## The diatomic Hamiltonian with the origin at the nuclear centre of mass and at the midpoint

### Premises and conventions

A molecule consists of two nuclei, A and B, with masses $M_A$, $M_B$ and charges $Z_A$, $Z_B$, and of $N$ electrons. All particles are points, the treatment is non-relativistic, the forces are Coulomb forces, and no external field acts. Atomic units are used: $\hbar=m_e=e=4\pi\varepsilon_0=1$, so nuclear masses are counted in electron masses.

In a laboratory frame the nuclei are at $\mathbf X_A$, $\mathbf X_B$ and the electrons at $\mathbf x_i$. The kinetic energy is

$$
T=-\frac{1}{2M_A}\nabla_{X_A}^2-\frac{1}{2M_B}\nabla_{X_B}^2-\frac12\sum_{i=1}^N\nabla_{x_i}^2 .
$$

The following abbreviations are used:

$$
M_n=M_A+M_B,\qquad M_t=M_n+N,\qquad \frac1\mu=\frac1{M_A}+\frac1{M_B}.
$$

The internuclear vector points from A to B. The axes of the new frame stay parallel to the laboratory axes; the change of frame is a shift of origin without a rotation.

### One family of origins

Both origins of interest lie on the line through the nuclei. They are treated together by taking the origin

$$
\mathbf O=\alpha\mathbf X_A+\beta\mathbf X_B,\qquad \alpha+\beta=1,
$$

with constant weights. The nuclear centre of mass has $\alpha=M_A/M_n$, and the midpoint, or geometric centre, has $\alpha=1/2$. The new coordinates are

$$
\mathbf G=\frac{M_A\mathbf X_A+M_B\mathbf X_B+\sum_i\mathbf x_i}{M_t},\qquad
\mathbf R=\mathbf X_B-\mathbf X_A,\qquad
\mathbf r_i=\mathbf x_i-\mathbf O .
$$

Here $\mathbf G$ is the centre of mass of all particles. It is kept as a coordinate whatever the choice of $\mathbf O$, because it carries the free motion of the molecule.

The transformation can be inverted. From the definitions of $\mathbf O$ and $\mathbf R$,

$$
\mathbf X_A=\mathbf O-\beta\mathbf R,\qquad \mathbf X_B=\mathbf O+\alpha\mathbf R,\qquad \mathbf x_i=\mathbf O+\mathbf r_i .
$$

Insertion into the definition of $\mathbf G$ gives

$$
\mathbf O=\mathbf G-\frac{(\alpha M_B-\beta M_A)\mathbf R+\sum_i\mathbf r_i}{M_t},
$$

so the laboratory positions follow from the new ones.

The volume element is unchanged. To see this, take one Cartesian component and subtract $1/M_t$ times each electron row from the $\mathbf G$ row of the Jacobian matrix. The electron columns of that row then vanish, and its nuclear entries become $p=(M_A+N\alpha)/M_t$ and $q=(M_B+N\beta)/M_t$. The determinant reduces to that of the $2\times2$ block with rows $(p,q)$ and $(-1,1)$, which is $p+q=1$. Normalised functions therefore stay normalised without an extra factor.

### Transformation of the gradients

Let $\nabla_R$ be the gradient with respect to $\mathbf R$ at fixed $\mathbf G$ and fixed $\mathbf r_i$, and let $\nabla_i$ be the gradient with respect to $\mathbf r_i$ at fixed $\mathbf G$, $\mathbf R$ and other electron coordinates. The sum of the electron gradients is written

$$
\nabla_e=\sum_{i=1}^N\nabla_i .
$$

The meaning of $\nabla_R$ depends on the origin, since the $\mathbf r_i$ held fixed depend on it.

A displacement of nucleus A changes $\mathbf G$ by the fraction $M_A/M_t$ of the displacement, $\mathbf R$ by $-1$ times it, and every $\mathbf r_i$ by $-\alpha$ times it. The chain rule applied to A, to B and to an electron gives

$$
\begin{aligned}
\nabla_{X_A}&=\frac{M_A}{M_t}\nabla_G-\nabla_R-\alpha\nabla_e,\\
\nabla_{X_B}&=\frac{M_B}{M_t}\nabla_G+\nabla_R-\beta\nabla_e,\\
\nabla_{x_i}&=\frac1{M_t}\nabla_G+\nabla_i .
\end{aligned}
$$

The coefficients are constants and the new coordinates are independent, so all gradients on the right commute. The squares can be expanded like ordinary quadratic expressions.

### Collection of the terms

**Motion of the whole molecule.** The coefficient of $\nabla_G^2$ in $T$ is

$$
-\frac12\,\frac{M_A+M_B+N}{M_t^2}=-\frac1{2M_t}.
$$

The terms linear in $\nabla_G$ are

$$
-\frac1{M_t}\nabla_G\cdot\left[(-\nabla_R-\alpha\nabla_e)+(\nabla_R-\beta\nabla_e)+\nabla_e\right]
=-\frac{1-\alpha-\beta}{M_t}\nabla_G\cdot\nabla_e=0 .
$$

The total centre of mass is thus uncoupled from the internal coordinates for every member of the family.

**Internal motion.** The remaining terms are

$$
T_{\rm int}=-\frac{(\nabla_R+\alpha\nabla_e)^2}{2M_A}-\frac{(\nabla_R-\beta\nabla_e)^2}{2M_B}-\frac12\sum_i\nabla_i^2 .
$$

Expansion of the two squares gives

$$
T_{\rm int}=-\frac{\nabla_R^2}{2\mu}-\frac12\sum_i\nabla_i^2
-\frac12\left(\frac{\alpha^2}{M_A}+\frac{\beta^2}{M_B}\right)\nabla_e^2
-\left(\frac{\alpha}{M_A}-\frac{\beta}{M_B}\right)\nabla_R\cdot\nabla_e .
$$

In this expression $\nabla_e^2=(\sum_i\nabla_i)^2$ contains the squares $\nabla_i^2$ as well as the products $\nabla_i\cdot\nabla_j$ of different electrons.

**Dependence on the origin.** Let $\delta=\alpha-M_A/M_n$ measure the departure from the nuclear centre of mass. With $\beta=1-\alpha$ and $1/M_B=M_A/(\mu M_n)$,

$$
\frac{\alpha}{M_A}-\frac{\beta}{M_B}=\frac{\alpha}{\mu}-\frac1{M_B}=\frac{\delta}{\mu}.
$$

The coefficient $\alpha^2/M_A+\beta^2/M_B$ has the derivative $2\delta/\mu$ with respect to $\alpha$. At $\delta=0$ its value is $(M_A+M_B)/M_n^2=1/M_n$. Integration from there gives

$$
\frac{\alpha^2}{M_A}+\frac{\beta^2}{M_B}=\frac1{M_n}+\frac{\delta^2}{\mu}.
$$

The internal kinetic energy then takes the compact form

$$
T_{\rm int}=-\frac1{2\mu}(\nabla_R+\delta\nabla_e)^2-\frac{\nabla_e^2}{2M_n}-\frac12\sum_i\nabla_i^2 .
$$

### The two Hamiltonians

The potential energy depends on distances between particles. Relative to $\mathbf O$ the nuclei are at $-\beta\mathbf R$ and $\alpha\mathbf R$, so

$$
V=\frac{Z_AZ_B}{R}-\sum_i\left(\frac{Z_A}{|\mathbf r_i+\beta\mathbf R|}+\frac{Z_B}{|\mathbf r_i-\alpha\mathbf R|}\right)+\sum_{i<j}\frac1{|\mathbf r_i-\mathbf r_j|}.
$$

It does not contain $\mathbf G$. The full Hamiltonian is $-\nabla_G^2/(2M_t)+T_{\rm int}+V$, and the first term separates off as the kinetic energy of a free particle of mass $M_t$. The electronic Hamiltonian at clamped nuclei is

$$
H_{\rm el}=-\frac12\sum_i\nabla_i^2+V .
$$

**Nuclear centre of mass.** Here $\delta=0$, and

$$
H_{\rm ncm}=H_{\rm el}-\frac{\nabla_R^2}{2\mu}-\frac{\nabla_e^2}{2(M_A+M_B)} .
$$

Since the coefficient of $\nabla_R\cdot\nabla_e$ is $-\delta/\mu$, this is the one origin of the family without a cross term. It also gives $\nabla_e^2$ the coefficient of smallest magnitude, because $\delta^2/\mu\ge0$.

The cross-term coefficient $\alpha/M_A-\beta/M_B$ passes through zero at the same $\alpha$ at which $\alpha^2/M_A+\beta^2/M_B$ has its minimum. Both are plotted against the weight $\alpha$, multiplied by $M_n$, for the fixed mass ratio $M_B=2M_A$. At the midpoint the cross term is present, and the coefficient belonging to $\nabla_e^2$ is slightly above its minimum.

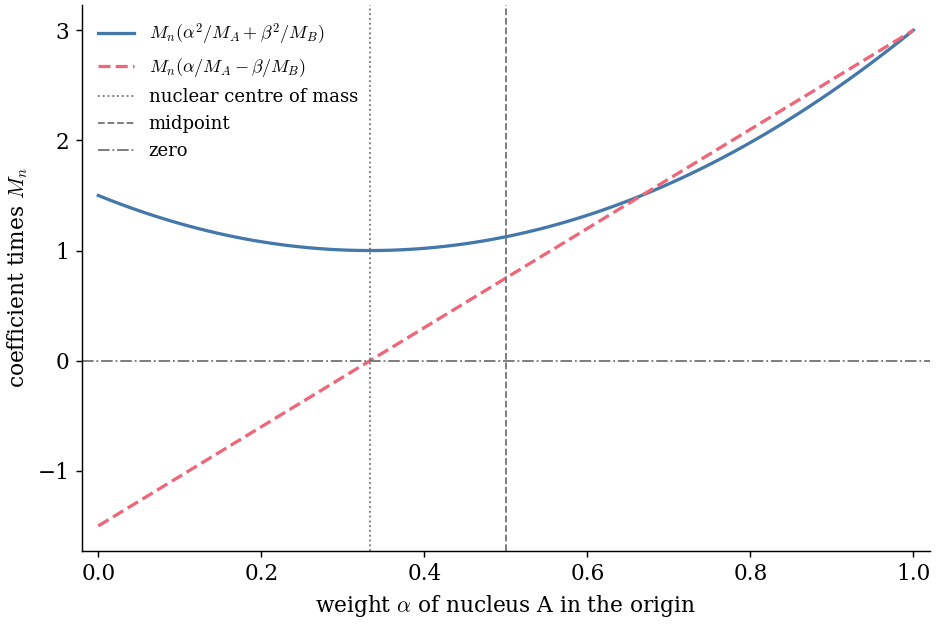

**Midpoint.** Here $\alpha=\beta=1/2$, and

$$
H_{\rm mid}=H_{\rm el}-\frac{\nabla_R^2}{2\mu}-\frac{\nabla_e^2}{8\mu}-\kappa\,\nabla_R\cdot\nabla_e,
\qquad
\kappa=\frac12\left(\frac1{M_A}-\frac1{M_B}\right).
$$

The sign of the cross term belongs to $\mathbf R=\mathbf X_B-\mathbf X_A$. With the opposite direction of $\mathbf R$, $\nabla_R$ changes sign and the term becomes $+\kappa\nabla_R\cdot\nabla_e$.

The two operators describe the same internal motion. For the midpoint, $\delta=(M_B-M_A)/(2M_n)$, and the electron coordinates are related by

$$
\mathbf r_i^{\rm mid}=\mathbf r_i^{\rm ncm}+\delta\mathbf R .
$$

The chain rule turns $\nabla_R$ at fixed $\mathbf r_i^{\rm ncm}$ into $\nabla_R+\delta\nabla_e$ in midpoint coordinates. This replacement converts $H_{\rm ncm}$ into $H_{\rm mid}$, in agreement with the compact form of $T_{\rm int}$.

### Electronic parity and the cross term

Now let $Z_A=Z_B$, while the masses may differ. In midpoint coordinates the nuclei are at $\mp\mathbf R/2$. Let $\mathcal I$ invert all electron positions, $\mathbf r_i\to-\mathbf r_i$, at fixed $\mathbf R$. It exchanges the distances of each electron to the two equal charges, so it commutes with $H_{\rm el}$. Electronic eigenfunctions can be chosen even (g) or odd (u) under $\mathcal I$.

The operator $\mathcal I$ leaves $\nabla_R$ unchanged and reverses $\nabla_e$. Hence $\nabla_R^2$ and $\nabla_e^2$ commute with $\mathcal I$, whereas

$$
\mathcal I\,(\nabla_R\cdot\nabla_e)\,\mathcal I^{-1}=-\nabla_R\cdot\nabla_e .
$$

Of all the terms in $H_{\rm mid}$, the cross term alone changes electronic parity. Acting on a product of an electronic function $\phi(\mathbf r;\mathbf R)$ and a nuclear function $\chi(\mathbf R)$, it gives

$$
-\kappa\nabla_R\cdot\nabla_e(\phi\chi)=-\kappa\left[(\nabla_e\phi)\cdot\nabla_R\chi+(\nabla_R\cdot\nabla_e\phi)\chi\right].
$$

If $\phi$ is g at every $\mathbf R$, then $\nabla_R\phi$ is g too, and both electronic factors in the bracket are u. Matrix elements between two g functions vanish, and the same holds between two u functions.

For $M_A\ne M_B$, the g–u coupling is also present in nuclear-centre-of-mass coordinates. The electronic functions are even or odd about the midpoint, which for these unequal masses moves relative to that origin when $\mathbf R$ changes. The gradient $\nabla_R$ at fixed $\mathbf r_i^{\rm ncm}$ therefore contains the parity-changing part $\delta\nabla_e$, and the coupling sits inside $-\nabla_R^2/(2\mu)$.

### Integrals over two 1s functions

A pair of 1s functions shows that the g–u element need not vanish, and it also serves for the numerical illustration. Let $a$ and $b$ be real normalised functions on A and B,

$$
a=\sqrt{\frac{\zeta^3}{\pi}}\,e^{-\zeta r_a},\qquad b=\sqrt{\frac{\zeta^3}{\pi}}\,e^{-\zeta r_b},\qquad w=\zeta R ,
$$

where $r_a$ and $r_b$ are the distances from the electron to A and to B.

**Overlap.** In the coordinates $\xi=(r_a+r_b)/R$ and $\eta=(r_a-r_b)/R$, the volume element is $(R^3/8)(\xi^2-\eta^2)\,d\xi\,d\eta\,d\varphi$. Therefore

$$
\begin{aligned}
S=\langle a|b\rangle&=\frac{w^3}{4}\int_1^\infty d\xi\,e^{-w\xi}\int_{-1}^{1}d\eta\,(\xi^2-\eta^2)\\
&=\frac{w^3}{4}\int_1^\infty\left(2\xi^2-\frac23\right)e^{-w\xi}\,d\xi
=e^{-w}\left(1+w+\frac{w^2}{3}\right).
\end{aligned}
$$

**Gradient.** The function $b$ depends on the difference between the electron position and the position of B. Its electron gradient is minus its gradient with respect to B. With A held fixed,

$$
\langle a|\nabla b\rangle=-\nabla_RS=d\,\hat{\mathbf R},\qquad d=\frac{\zeta}{3}\,w(1+w)e^{-w}.
$$

Integration by parts gives $\langle b|\nabla a\rangle=-d\,\hat{\mathbf R}$ and $\langle a|\nabla a\rangle=\langle b|\nabla b\rangle=0$.

**Kinetic energy.** Two gradients give two sign changes, so

$$
k=\left\langle a\left|-\tfrac12\nabla^2\right|b\right\rangle=-\frac12\left(\frac{d^2S}{dR^2}+\frac2R\frac{dS}{dR}\right)
=\frac{\zeta^2}{2}e^{-w}\left(1+w-\frac{w^2}{3}\right).
$$

For coincident centres, $w=0$, this becomes the one-centre value $\zeta^2/2$.

**A g–u element.** For one electron, the combinations $\sigma_g=(a+b)/\sqrt{2(1+S)}$ and $\sigma_u=(a-b)/\sqrt{2(1-S)}$ are even and odd about the midpoint. They give

$$
\langle\sigma_u|\nabla_e\sigma_g\rangle=\frac{\langle a|\nabla b\rangle-\langle b|\nabla a\rangle}{2\sqrt{1-S^2}}=\frac{d}{\sqrt{1-S^2}}\,\hat{\mathbf R}.
$$

This is non-zero for finite $R>0$. At a point where $\chi=0$ but $\hat{\mathbf R}\cdot\nabla_R\chi\ne0$, the second term of the cross-term bracket vanishes and the first survives. For $\kappa\ne0$ the cross term thus mixes g and u functions.

### Numerical illustration: H$_2$

Both nuclei of H$_2$ are taken as protons of mass $M_p$ in electron masses. Then $\delta=0$ for the midpoint, $\kappa=0$, and $\mu=M_p/2$. The two origins coincide, and so do the coefficients of $-\nabla_e^2$:

$$
\frac1{2(M_p+M_p)}=\frac1{8(M_p/2)}=\frac1{4M_p}.
$$

With the total electron momentum $\mathbf P=-i\nabla_e$, the term that remains is $\mathbf P^2/(4M_p)$. Its expectation value is computed at clamped nuclei in the two-electron model state

$$
\psi=\frac{a(1)b(2)+b(1)a(2)}{\sqrt{2(1+S^2)}},
$$

multiplied by the normalised singlet spin function. The operator does not act on spin.

Write $\mathbf p_i=-i\nabla_i$ and $t_i=\mathbf p_i^2/2$, so that $\mathbf P^2=2(t_1+t_2)+2\mathbf p_1\cdot\mathbf p_2$. For $t_1+t_2$, each of the two direct products contributes $\zeta^2$ and each of the two exchange products contributes $2kS$. Hence

$$
\langle t_1+t_2\rangle=\frac{\zeta^2+2kS}{1+S^2}.
$$

For $\mathbf p_1\cdot\mathbf p_2=-\nabla_1\cdot\nabla_2$, the direct products vanish. Each exchange product gives $-\langle a|\nabla b\rangle\cdot\langle b|\nabla a\rangle=d^2$, so

$$
\langle\mathbf p_1\cdot\mathbf p_2\rangle=\frac{d^2}{1+S^2}.
$$

The result for the model state is

$$
E_P=\frac{\langle\mathbf P^2\rangle}{4M_p},\qquad
\langle\mathbf P^2\rangle=\frac{2\zeta^2+4kS+2d^2}{1+S^2}.
$$

The assumed parameters are an internuclear distance of 1.4 $a_0$ and an orbital exponent of 1.2 $a_0^{-1}$. The proton mass is 1836.15 electron masses. The formulas give:

| Quantity | Value | Atomic unit |
|---|---:|---|
| $w$ | 1.68 | 1 |
| $S$ | 0.675 | 1 |
| $d$ | 0.336 | $\hbar$-free gradient, $a_0^{-1}$ |
| $k$ | 0.233 | $E_h$ |
| $2\langle t_1+t_2\rangle$ | 2.41 | $\hbar^2a_0^{-2}$ |
| $2\langle\mathbf p_1\cdot\mathbf p_2\rangle$ | 0.155 | $\hbar^2a_0^{-2}$ |
| $\langle\mathbf P^2\rangle$ | 2.57 | $\hbar^2a_0^{-2}$ |

The expectation value is

$$
E_P=\frac{\langle\mathbf P^2\rangle}{4M_p}
$$

with the value 3.49 × 10⁻⁴ $E_h$, or 9.51 meV. Both contributions are positive, and the part from the product of the two electron momenta is the smaller one. Either choice of origin gives this same energy in the H$_2$ model, with no g–u cross term.